# Electron emission from a two-configuration oxide trap

## Model and conventions

I follow one electron held by a model trap in a gate oxide. The atomic network around the trap has two configurations. In A, the inactive one, the electronic coupling between the trap and the electrode is set to zero. In B, the active one, the coupling is finite and the electron transfers to the electrode. The scheme is

$$A \underset{k_{-1}}{\overset{k_1}{\rightleftharpoons}} B \xrightarrow{k_{et}} \text{emitted}.$$

My premises:

- All three rates are positive constants, so temperature and gate bias are fixed.
- Each jump depends on the present configuration and not on the earlier path.
- An emitted electron does not return.
- At $t=0$ the trap is occupied and in configuration A.

I write $A(t)$ and $B(t)$ for the probabilities that the electron is still on the trap, in the respective configuration. Then $A(0)=1$, $B(0)=0$, and

$$\dot A=-k_1A+k_{-1}B,\qquad \dot B=k_1A-(k_{-1}+k_{et})B.$$

The survival probability is $S=A+B$. Adding the two equations gives $\dot S=-k_{et}B$. I also use $K=k_1/k_{-1}$, the equilibrium ratio of B to A in the absence of transfer, and the sum $s=k_1+k_{-1}+k_{et}$.

The assumed rates of the model are $k_1=$ 200 s$^{-1}$, $k_{-1}=$ 100 s$^{-1}$ and $k_{et}=$ 300 s$^{-1}$. The quantity I want is the mean lifetime $\tau$ of the electron on the trap, counted from the start in A.

## First attempt (wrong)

**This attempt is wrong, and so is its final lifetime.**

I let the occupied trap decay with a single rate $\lambda$, shared by both configurations:

$$A(t)=a\,e^{-\lambda t},\qquad B(t)=b\,e^{-\lambda t}. \tag{W}$$

The two rate equations become

$$(k_1-\lambda)a=k_{-1}b,\qquad (k_{-1}+k_{et}-\lambda)b=k_1a.$$

Multiplying them and cancelling $ab$ gives $(k_1-\lambda)(k_{-1}+k_{et}-\lambda)=k_1k_{-1}$, or

$$\lambda^2-s\lambda+k_1k_{et}=0,\qquad \lambda_\pm=\frac{s\pm\sqrt{s^2-4k_1k_{et}}}{2}.$$

At $\lambda=k_1$ the quadratic has the value $-k_1k_{-1}<0$, so $k_1$ lies between the roots. Positive $a$ and $b$ require $\lambda<k_1$, which selects $\lambda_-$. I then write $S(t)=e^{-\lambda_-t}$ and conclude

$$\tau_{\text{wrong}}=\frac1{\lambda_-}=\frac{s+\sqrt{s^2-4k_1k_{et}}}{2k_1k_{et}}.$$

With the assumed rates, $\lambda_-=$ 127 s$^{-1}$ and $\tau_{\text{wrong}}=$ 7.89 ms.

This answer passes two limit checks. For $k_{et}\to0$ the rate $\lambda_-$ tends to $k_{et}K/(1+K)$, the transfer rate weighted by the equilibrium share of B. For $k_{et}\to\infty$ it tends to $k_1$, the rate of opening the gate. Agreement at both ends therefore does not establish the formula between them.

## The symptom

I look at the first instant. The wrong survival curve has the emission rate

$$-\dot S(0)=\lambda_->0.$$

The model requires $-\dot S(0)=k_{et}B(0)=0$, because the trap starts in A and A does not emit. The attempt lets electrons leave before the configuration has changed.

The lifetime itself shows the same fault in a simple case. I let $k_{-1}\to0$ and set $k_1=k_{et}=k$. The electron then passes through A and B once each, with a mean stay of $1/k$ in each, so the mean lifetime must be $2/k$. The wrong formula gives

$$\frac1{\lambda_-}\to\frac{2k+0}{2k^2}=\frac1k.$$

That accounts for the stay in A and leaves no time for the stay in B.

## The faulty line

The fault is line (W). It fixes the ratio

$$\frac{B(t)}{A(t)}=\frac ba=\frac{k_1-\lambda_-}{k_{-1}}>0$$

for every $t$, including $t=0$, where the premise is $B(0)=0$. The algebra after (W) is sound, and $\lambda_-$ is a true decay rate of the system. What fails is the identification of one decay mode with the whole solution. Two coupled linear equations have two modes, and the start in A excites both.

## Mended derivation

### The mean without a decay law

The probability density of the emission time is $-\dot S$. Integration by parts gives

$$\tau=\int_0^\infty t\,(-\dot S)\,dt=\int_0^\infty S\,dt.$$

The boundary term $tS$ vanishes at infinity because both decay rates are positive: their sum is $s$, their product is $k_1k_{et}$, and they are real, since

$$s^2-4k_1k_{et}=(k_1-k_{et})^2+2k_{-1}(k_1+k_{et})+k_{-1}^2>0.$$

I define the mean total times spent in the two configurations,

$$T_A=\int_0^\infty A\,dt,\qquad T_B=\int_0^\infty B\,dt,$$

and integrate the rate equations from zero to infinity:

$$-1=-k_1T_A+k_{-1}T_B,\qquad 0=k_1T_A-(k_{-1}+k_{et})T_B.$$

Their sum is $-1=-k_{et}T_B$, hence $T_B=1/k_{et}$. The second equation then gives

$$T_A=\frac{k_{-1}+k_{et}}{k_1k_{et}}=\frac1{k_1}+\frac{k_{-1}}{k_1k_{et}}.$$

Adding the two times yields

$$\boxed{\tau=\frac1{k_1}+\frac{1}{k_{et}}\left(1+\frac{k_{-1}}{k_1}\right)=\frac{s}{k_1k_{et}}}$$

For the assumed rates $\tau=$ 10 ms.

### A count of visits

A second route uses the jumps. A visit to B ends in transfer with probability $k_{et}/(k_{-1}+k_{et})$. The number of visits is therefore geometrically distributed, with mean $(k_{-1}+k_{et})/k_{et}$. Each visit is preceded by a mean wait $1/k_1$ in A and lasts $1/(k_{-1}+k_{et})$ on average, whichever way it ends. The product is

$$\frac{k_{-1}+k_{et}}{k_{et}}\left(\frac1{k_1}+\frac1{k_{-1}+k_{et}}\right)=\frac{k_{-1}+k_{et}}{k_1k_{et}}+\frac1{k_{et}}=\tau.$$

In the model the mean number of visits is 1.33.

### The two limits

With $k_{\text{pre}}=k_{et}K/(1+K)$ the result reads

$$\tau=\frac1{k_1}+\frac1{k_{\text{pre}}}.$$

The gating time and the pre-equilibrium time add. For $k_{et}\ll k_1+k_{-1}$ the second term dominates and $1/\tau\to k_{\text{pre}}$. For $k_{et}\gg k_1+k_{-1}$ the first dominates and $1/\tau\to k_1$. The two terms are equal at $k_{et}=k_1+k_{-1}$, which is where I placed the assumed rates.

### The full survival curve

I now keep both modes, $S=c_-e^{-\lambda_-t}+c_+e^{-\lambda_+t}$. The start in A supplies two conditions:

$$S(0)=1:\quad c_-+c_+=1,\qquad \dot S(0)=0:\quad \lambda_-c_-+\lambda_+c_+=0.$$

Solving them gives

$$S(t)=\frac{\lambda_+e^{-\lambda_-t}-\lambda_-e^{-\lambda_+t}}{\lambda_+-\lambda_-}.$$

Its integral is

$$\int_0^\infty S\,dt=\frac{1}{\lambda_+-\lambda_-}\left(\frac{\lambda_+}{\lambda_-}-\frac{\lambda_-}{\lambda_+}\right)=\frac1{\lambda_-}+\frac1{\lambda_+}=\frac{s}{k_1k_{et}},$$

in agreement with the boxed result. The wrong attempt kept $1/\lambda_-$ and lost $1/\lambda_+$. In the model the lost time is 2.11 ms.

The slow mode has the amplitude $c_-=\lambda_+/(\lambda_+-\lambda_-)>1$, here 1.37. On a plot of $\ln S$ against $t$, the late straight line extrapolates to $\ln c_->0$ at $t=0$, whereas a single exponential normalised to one extrapolates to zero.

## Size of the error in the oxide-trap model

### Mean lifetime

The relative shortfall of the wrong lifetime is

$$\varepsilon=\frac{\tau-1/\lambda_-}{\tau}=\frac{\lambda_-}{\lambda_++\lambda_-}=\frac12\left(1-\sqrt{1-\frac{4k_1k_{et}}{s^2}}\right).$$

The assumed rates give $\varepsilon=$ 21.1 %: the attempt reports 7.89 ms where the model has 10 ms.

Since the square root is positive and less than one, $0<\varepsilon<1/2$. At fixed $k_1$ and $k_{-1}$, the error grows with $k_{et}/(k_1+k_{-1}+k_{et})^2$. Setting the derivative with respect to $k_{et}$ to zero gives $k_{et}=k_1+k_{-1}$, and there

$$\varepsilon_{\max}=\frac12\left(1-\frac1{\sqrt{1+K}}\right).$$

The error is thus largest where the gating time equals the pre-equilibrium time. It vanishes for $k_{et}\to0$ and for $k_{et}\to\infty$, which explains why the limit checks did not expose it.

$k_{et}$, the transfer rate, is varied in the plot of $\varepsilon$, with $k_1=$ 200 s$^{-1}$ held fixed and one curve for each of three values of $k_{-1}$. Each curve rises from near zero to a single maximum and falls back towards zero. A larger $k_{-1}$ lowers the maximum and moves it to faster transfer.

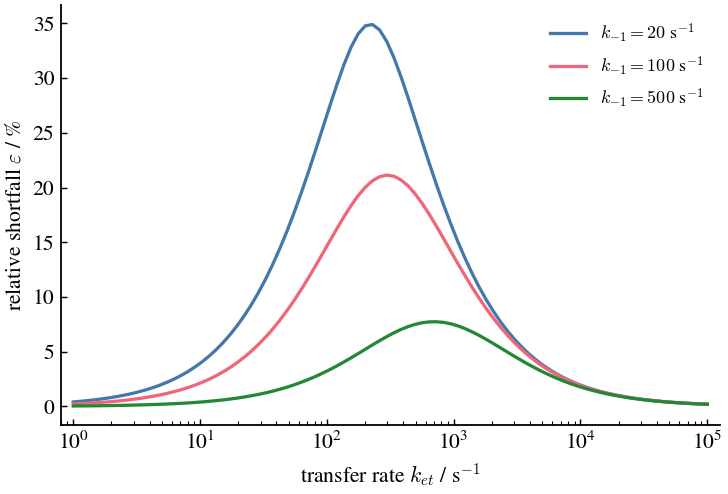

### Survival at given times

Inserting the correct mean into a single exponential, $e^{-t/\tau}$, repairs the area under the curve but not its shape. I compare three survival probabilities for the assumed rates:

| $t$ / ms | two modes, $S(t)$ | $e^{-\lambda_-t}$ | $e^{-t/\tau}$ |
|---|---|---|---|
| 1 | 0.975 | 0.881 | 0.905 |
| 10 | 0.381 | 0.281 | 0.368 |
| 30 | 0.0304 | 0.0223 | 0.0498 |

The third column lies below the second at every $t>0$, because

$$S(t)-e^{-\lambda_-t}=\frac{\lambda_-}{\lambda_+-\lambda_-}\left(e^{-\lambda_-t}-e^{-\lambda_+t}\right)>0.$$

The last column is too low at 1 ms and too high at 30 ms. At 1 ms the emitted fraction is 0.0247 in the model, while $1-e^{-t/\tau}$ gives 0.0952, larger by a factor of 3.86.

### Transfer rate and coupling inferred from a lifetime

Suppose I know $k_1$, $k_{-1}$ and the mean lifetime $\tau$, and want $k_{et}$. The boxed result gives

$$k_{et}=\frac{1+k_{-1}/k_1}{\tau-1/k_1}.$$

The wrong attempt sets $\lambda_-=1/\tau$. Solving its quadratic for the transfer rate gives

$$k_{et}^{\text{wrong}}=\frac{\lambda\,(k_1+k_{-1}-\lambda)}{k_1-\lambda},\qquad \lambda=\frac1\tau.$$

With the model lifetime of 10 ms, the first formula returns 300 s$^{-1}$ and the second 200 s$^{-1}$.

If the transfer from B is nonadiabatic and follows Fermi's golden rule, then $k_{et}\propto|V|^2$ at a fixed Franck–Condon-weighted density of states, where $V$ is the electronic coupling in B. The inferred $|V|$ is then 0.816 times the model value. A mistake about the decay law has become a mistake about the coupling.

## When one exponential is justified

The difference computed above obeys

$$0<S(t)-e^{-\lambda_-t}<\frac{\lambda_-}{\lambda_+-\lambda_-}=\frac{\varepsilon}{1-2\varepsilon}\qquad(t>0).$$

A small $\varepsilon$, that is $4k_1k_{et}\ll s^2$, therefore makes the single exponential accurate in absolute terms at every time. Besides the two limits in $k_{et}$, this covers $k_1\to0$ at fixed $k_{-1}$ and $k_{et}$. There $1/\tau\to k_1k_{et}/(k_{-1}+k_{et})$, the opening rate times the probability that one visit to B ends in transfer.

The starting condition matters too. A start in B skips the first wait in A, so $\tau_B=\tau-1/k_1=1/k_{\text{pre}}$. If the trap starts in A with probability $p_A$ and otherwise in B, averaging over the start gives

$$\tau(p_A)=\frac1{k_{\text{pre}}}+\frac{p_A}{k_1}.$$

Three cases for the assumed rates:

- **Start in A**, $p_A=1$: $\tau=$ 10 ms.
- **Equilibrated start**, $p_A=1/(1+K)$: $\tau=$ 6.67 ms.
- **Start in the slow mode**, $p_A=k_{-1}/(k_{-1}+k_1-\lambda_-)=$ 0.577: $\tau=$ 7.89 ms.

The third value is $1/\lambda_-$. Line (W) holds for this start, since the ratio $B/A$ then has its slow-mode value from the beginning. For the equilibrated start, $1/\lambda_-$ is too long; for the start in A it is too short. The sign of the error depends on how the trap was prepared.

## A check on emission times

The spread of the emission times tests the decay law without a fit. From $\langle t^2\rangle=2\int_0^\infty tS\,dt$ and the two-mode $S$,

$$\langle t^2\rangle-\tau^2=\frac1{\lambda_-^2}+\frac1{\lambda_+^2}.$$

Dividing by $\tau^2=s^2/(k_1k_{et})^2$ gives

$$\frac{\langle t^2\rangle-\tau^2}{\tau^2}=1-\frac{2k_1k_{et}}{s^2}.$$

A single exponential has the value 1. The gated trap started in A lies below it, at 0.667 for the assumed rates. The boxed mean needs no assumption about the shape of the decay; a survival probability at a chosen time needs both modes.